# Monopole terms and the core–core function in an MNDO-type model of Na⁺Cl⁻

## Problem

A sodium ion (atom A) and a chloride ion (atom B) lie a distance $R$ apart. Each atom has a core and an orthonormal set of valence orbitals, one $s$ and three $p$. A core consists of the nucleus and ten inner electrons, so the core charges in units of $e$ are $Z_A=1$ and $Z_B=7$. The valence populations are fixed at $P_A=0$ and $P_B=8$, and the net charge of atom X is $q_X=Z_X-P_X$.

Energies are measured from the same two ions at infinite separation, so a negative energy means binding. The Coulomb constant is $k=e^2/(4\pi\varepsilon_0)$ = 14.400 eV Å. The model, of the MNDO type (modified neglect of diatomic overlap), has four premises.

**1. Density.** The spin-summed density matrix $P_{\mu\nu}$ is held fixed and has no elements linking an orbital on A to an orbital on B. The population $P_X$ is the trace of the block belonging to atom X.

**2. Electron repulsion.** An integral $(\mu\nu|\lambda\sigma)$ is kept if $\mu,\nu$ share an atom and $\lambda,\sigma$ share an atom. The two-centre integral between the $s$ distributions is

$$\gamma(R)=(s_As_A|s_Bs_B)=\frac{k}{\sqrt{R^2+\rho^2}},\qquad \rho=\rho_A+\rho_B. \tag{1}$$

The same function gives the interaction between unit monopoles of any orbital products on A and B. The length $\rho_X$ is fixed by requiring that, for two atoms of kind X, $\gamma(0)$ equal the one-centre integral $g_X=(s_Xs_X|s_Xs_X)$.

**3. Electron–core attraction.** A core attracts the electrons of the other atom as if its charge had the shape of its own $s$ distribution:

$$V_{\mu\nu,B}=-Z_B\,(\mu\nu|s_Bs_B),\qquad \mu,\nu\in A, \tag{2}$$

and likewise with A and B exchanged.

**4. Core–core repulsion.**

$$E_{\rm core}=Z_AZ_B\,\gamma\,(1+f_{AB}),\qquad f_{AB}=e^{-\alpha_AR}+e^{-\alpha_BR}. \tag{3}$$

The following parameters are assumed round values, so all numerical results belong to this model ion pair.

| Atom | Assumed $g_X$ (eV) | Assumed $\alpha_X$ (Å⁻¹) |
|---|---|---|
| A (Na) | 6 | 1.7 |
| B (Cl) | 15 | 2.5 |

**Questions**

(a) Derive the monopole part of the two-centre energy in terms of the net charges.

(b) Evaluate it at $R_1$ = 2.4 Å and $R_2$ = 5 Å.

(c) Replace the term $Z_AZ_B\gamma$ in Eq. (3) by the point-charge repulsion $Z_AZ_Bk/R$, leaving everything else unchanged. Find the resulting error, its form at large $R$, and its value at both distances.

(d) Find the limits of $E_{\rm core}$ for $R\to\infty$ and $R\to0$.

## Solution

### Step 1. Fix the lengths in the Coulomb integral

> **Predict.** Chlorine has the larger one-centre integral in this model. Does it get the larger or the smaller length $\rho_X$?

For two like atoms at $R=0$, Eq. (1) gives $\gamma(0)=k/(2\rho_X)$. Setting this equal to $g_X$ yields

$$\rho_X=\frac{k}{2g_X}. \tag{4}$$

The length is inversely proportional to the one-centre integral, so chlorine gets the smaller one:

$$\rho_A=\frac{14.40\ \text{eV Å}}{2\times 6\ \text{eV}}=1.200\ \text{Å},\qquad \rho_B=\frac{14.40\ \text{eV Å}}{2\times 15\ \text{eV}}=0.480\ \text{Å}.$$

Their sum is $\rho$ = 1.680 Å. Define the effective distance $D=\sqrt{R^2+\rho^2}$, so that $\gamma=k/D$. Since $D>R$, the integral $\gamma$ is smaller than $k/R$ at every positive separation.

### Step 2. Collect the two-centre terms

In the Hartree–Fock energy, the two-centre resonance and exchange terms each contain a density-matrix element linking A to B. They vanish by premise 1. The one-centre terms do not change with $R$ at fixed density, so they drop out with our zero of energy. With $\mu,\nu$ on A and $\lambda,\sigma$ on B, what remains is

$$E_{AB}=\sum_{\mu\nu}\sum_{\lambda\sigma}P_{\mu\nu}P_{\lambda\sigma}(\mu\nu|\lambda\sigma)+\sum_{\mu\nu}P_{\mu\nu}V_{\mu\nu,B}+\sum_{\lambda\sigma}P_{\lambda\sigma}V_{\lambda\sigma,A}+E_{\rm core}. \tag{5}$$

> **Predict.** Which orbital products $\phi_\mu\phi_\nu$ carry a monopole? What is left of each sum in Eq. (5) when the monopole part is taken?

The monopole of a product is its integral over space, which equals $\delta_{\mu\nu}$ by orthonormality. The monopole parts of the integrals are therefore

$$(\mu\nu|\lambda\sigma)\to\delta_{\mu\nu}\delta_{\lambda\sigma}\gamma,\qquad V_{\mu\nu,B}\to-Z_B\gamma\,\delta_{\mu\nu},\qquad V_{\lambda\sigma,A}\to-Z_A\gamma\,\delta_{\lambda\sigma}.$$

We define the monopole energy $E_{\rm mono}$ as Eq. (5) with these substitutions, which leaves the higher multipoles of the orbital products outside it. Each Kronecker delta turns a sum over a density block into its trace, the population:

$$E_{\rm mono}=P_AP_B\gamma-P_AZ_B\gamma-P_BZ_A\gamma+Z_AZ_B\gamma(1+f_{AB}). \tag{6}$$

In order, the terms are the electron–electron repulsion, the attraction of A's electrons to core B, the attraction of B's electrons to core A, and the core–core repulsion.

### Step 3. Carry out the cancellation

> **Predict.** All four terms of Eq. (6) contain the same $\gamma$. Set aside the part with $f_{AB}$ and try to factorise the rest. What should it give for two neutral atoms?

The coefficients of $\gamma$ form a product:

$$P_AP_B-P_AZ_B-P_BZ_A+Z_AZ_B=(Z_A-P_A)(Z_B-P_B)=q_Aq_B.$$

The answer to part (a) is thus

$$\boxed{E_{\rm mono}=q_Aq_B\,\gamma+Z_AZ_B\,\gamma f_{AB}} \tag{7}$$

The first term is the interaction of the net charges. The second is positive, is weighted by the core charges, and decays exponentially with distance.

For neutral atoms with $P_A=1$ and $P_B=7$, the four coefficients are $7-7-7+7=0$. The first term of Eq. (7) then vanishes at every distance, and the exponential repulsion is all that remains. The factorisation used the fact that electrons and cores interact through one and the same function $\gamma$.

### Step 4. Evaluate the ion pair

> **Predict.** Na⁺ has no valence electrons. Which terms of Eq. (6) survive, and what multiple of $\gamma$ is left after they partly cancel?

With $P_A=0$, the first two terms are zero. The eight valence electrons of chloride contribute $-8\gamma$ through their attraction to the sodium core, and the cores contribute $7\gamma(1+f_{AB})$. The sum is

$$E_{\rm mono}=-\gamma+7\gamma f_{AB},$$

which is Eq. (7) with $q_A=+1$ and $q_B=-1$.

At $R_1$ the effective distance is

$$D=\sqrt{(2.4\ \text{Å})^2+(1.680\ \text{Å})^2}=2.930\ \text{Å},$$

so that

$$\gamma=\frac{14.400\ \text{eV Å}}{2.930\ \text{Å}}=4.915\ \text{eV}.$$

The exponents are pure numbers, $\alpha_AR_1$ = 4.08 and $\alpha_BR_1$ = 6.00, and they give $f_{AB}$ = 0.0194. Hence

$$E_{\rm mono}(R_1)=-4.915\ \text{eV}+0.667\ \text{eV}=-4.248\ \text{eV}.$$

> **Predict.** On going to $R_2$, which shrinks by the larger factor, the attraction $-\gamma$ or the repulsion $7\gamma f_{AB}$? Work out the second distance before reading the table.

| Quantity | $R$ = 2.4 Å | $R$ = 5 Å |
|---|---|---|
| $D$ (Å) | 2.930 | 5.275 |
| $f_{AB}$ | 0.0194 | 2.07 × 10⁻⁴ |
| Electron–core attraction $-8\gamma$ (eV) | -39.322 | -21.840 |
| Core repulsion $7\gamma(1+f_{AB})$ (eV) | 35.074 | 19.114 |
| Net-charge term $-\gamma$ (eV) | -4.915 | -2.730 |
| Exponential term $7\gamma f_{AB}$ (eV) | 0.667 | 0.004 |
| $E_{\rm mono}$ (eV) | -4.248 | -2.726 |

The repulsion shrinks by the larger factor, because it contains the decreasing function $f_{AB}$ as well as $\gamma$. The last row can be obtained in two ways, up to rounding. Adding the electron–core and core rows follows Eq. (6), while adding the net-charge and exponential rows follows Eq. (7). The monopole energy is negative at both distances.

### Step 5. Replace the cores by point charges

The modified core function of part (c) is

$$E_{\rm core}^{\rm pt}=Z_AZ_B\frac{k}{R}+Z_AZ_B\gamma f_{AB}.$$

> **Predict.** The three electronic terms still contain $\gamma$. What sign does the leftover have, does it depend on the populations, and with what power of $R$ does it decay?

Add and subtract $Z_AZ_B\gamma$, and use Eq. (7). The modified monopole energy is

$$E_{\rm mono}^{\rm pt}=E_{\rm mono}+\Delta,\qquad \Delta=Z_AZ_Bk\left(\frac1R-\frac1D\right). \tag{8}$$

The leftover $\Delta$ is positive because $D>R$. It contains no populations, so it has the same value for two neutral atoms as for the ions. It is spurious in this sense: it arises from the mismatch between $k/R$ and $\gamma$, and persists when neither atom has a net charge.

To find its decay, use $D^2-R^2=\rho^2$ to write $D-R=\rho^2/(D+R)$. Then

$$\Delta=\frac{Z_AZ_Bk\,\rho^2}{R\,D\,(R+D)}. \tag{9}$$

For $R\gg\rho$ the ratio $D/R$ tends to 1, and the denominator approaches $2R^3$. The leading term is

$$\boxed{\Delta\simeq\Delta_3=\frac{Z_AZ_B\,k\,(\rho_A+\rho_B)^2}{2R^3}\qquad(R\gg\rho)} \tag{10}$$

Its units are eV Å × Å² / Å³ = eV. Dividing Eq. (9) by Eq. (10) gives

$$\frac{\Delta}{\Delta_3}=\frac{2R^2}{D\,(R+D)}<1, \tag{11}$$

so the inverse-cube term is an upper bound on $\Delta$ at every positive $R$.

> **Predict.** Could a different choice of the positive exponents $\alpha_A$ and $\alpha_B$ compensate for $\Delta$ at large distance?

It could not. Changing the exponents changes the energy by terms that decay exponentially, and $R^3$ times any such term tends to zero. In contrast, $R^3\Delta$ tends to the nonzero constant $Z_AZ_Bk\rho^2/2$.

### Step 6. Evaluate the spurious repulsion

> **Predict.** The difference $k/R-\gamma$ enters Eq. (8) multiplied by $Z_AZ_B=7$, whereas the ionic attraction has $|q_Aq_B|=1$. Can the error reverse the sign of the monopole energy?

At $R_1$, Eq. (8) gives

$$\Delta=7\times\left(6.000\ \text{eV}-4.915\ \text{eV}\right)=7.59\ \text{eV}.$$

The same steps at $R_2$ complete the table.

| Quantity | $R$ = 2.4 Å | $R$ = 5 Å |
|---|---|---|
| $k/R$ (eV) | 6.000 | 2.880 |
| $\gamma$ (eV) | 4.915 | 2.730 |
| $\Delta$, Eq. (9) (eV) | 7.59 | 1.05 |
| $\Delta_3$, Eq. (10) (eV) | 10.29 | 1.14 |
| $\Delta/\Delta_3$, Eq. (11) | 0.738 | 0.923 |
| $E_{\rm mono}$ (eV) | -4.25 | -2.73 |
| $E_{\rm mono}^{\rm pt}$ (eV) | 3.34 | -1.68 |

At the shorter distance the error exceeds the monopole binding energy, and the sign is reversed. At the longer distance it removes 39 % of the binding and is 265 times the exponential term. The ratio $\Delta/\Delta_3$ is closer to 1 at the longer distance, where $\rho/R$ is smaller.

The sign reversal also follows from the formulas. For the ion pair,

$$E_{\rm mono}^{\rm pt}=\frac{7k}{R}-\frac{8k}{D}+7\gamma f_{AB}.$$

The first two terms have a positive sum when $7D>8R$. Squaring turns this condition into $49\rho^2>15R^2$, or

$$R<\frac{7\rho}{\sqrt{15}}=3.04\ \text{Å}.$$

The third term is positive too, so the point-core energy is positive throughout this range, which includes $R_1$.

The monopole energy of the ion pair is plotted against $R$ for both core functions, with $P_A=0$, $P_B=8$, $\rho$ = 1.680 Å and the assumed exponents held fixed. The gap between the two curves is the spurious repulsion $\Delta$, which keeps $E_{\rm mono}^{\rm pt}$ positive until just beyond 3.04 Å and leaves only a shallow minimum, much farther out than that of $E_{\rm mono}$. At large $R$ the gap closes as $1/R^3$, and both curves approach the attraction $-k/R$ of two point ions.

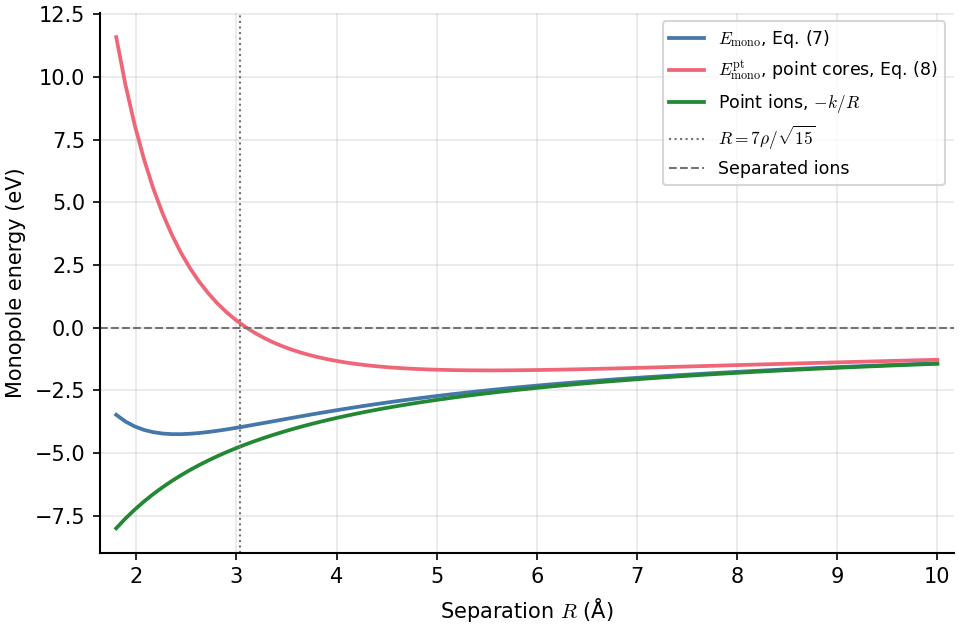

### Step 7. Take the limits of the core function

> **Predict.** Return to Eq. (3). Does $E_{\rm core}$ approach the point-charge repulsion at large $R$? Does it diverge as $R\to0$? Treat $\gamma$ and $f_{AB}$ separately.

As $R\to\infty$, both exponentials vanish and $R\gamma\to k$. Therefore $R\,E_{\rm core}\to Z_AZ_Bk$, and the Coulomb repulsion of two point cores is recovered. By Eq. (7), the ion pair likewise has $R\,E_{\rm mono}\to q_Aq_Bk=-k$.

As $R\to0$, each exponential tends to 1, so $1+f_{AB}\to3$. With Eq. (4), the Coulomb integral tends to the harmonic mean of the one-centre integrals:

$$\gamma(0)=\frac{k}{\rho_A+\rho_B}=\frac{2g_Ag_B}{g_A+g_B}=8.571\ \text{eV}.$$

The core repulsion therefore has the finite limit

$$\boxed{E_{\rm core}(0)=\frac{3Z_AZ_B\,k}{\rho_A+\rho_B}} \tag{12}$$

which is independent of the exponents. For the model pair,

$$E_{\rm core}(0)=3\times7\times 8.571\ \text{eV}=180\ \text{eV}.$$

> **Predict.** Can $E_{\rm core}$ exceed this value at some positive separation?

For $R>0$, the derivative $d\gamma/dR=-kR/D^3$ is negative, and $1+f_{AB}$ also decreases. A product of two positive decreasing functions decreases, so Eq. (12) is the maximum of the core function. The point-charge repulsion $Z_AZ_Bk/R$ exceeds this maximum for $R<\rho/3$ = 0.56 Å.

At the fixed populations of the problem, the whole monopole energy has a finite limit as well. Equation (7) with $f_{AB}=2$ gives

$$E_{\rm mono}(0)=(q_Aq_B+2Z_AZ_B)\,\gamma(0)=13\,\gamma(0)=111\ \text{eV}.$$

## Answers

These results hold under premises 1–4, with the assumed parameters and fixed populations.

**(a)** The monopole energy is $E_{\rm mono}=q_Aq_B\gamma+Z_AZ_B\gamma f_{AB}$.

**(b)** It equals -4.25 eV at 2.4 Å and -2.73 eV at 5 Å.

**(c)** Point cores add the spurious repulsion $\Delta=Z_AZ_B(k/R-\gamma)$, which approaches $Z_AZ_Bk(\rho_A+\rho_B)^2/(2R^3)$ for $R\gg\rho_A+\rho_B$. It equals 7.59 eV at 2.4 Å and 1.05 eV at 5 Å.

**(d)** The core function approaches $Z_AZ_Bk/R$ at large distance and reaches the finite maximum $3Z_AZ_Bk/(\rho_A+\rho_B)$ = 180 eV at $R=0$.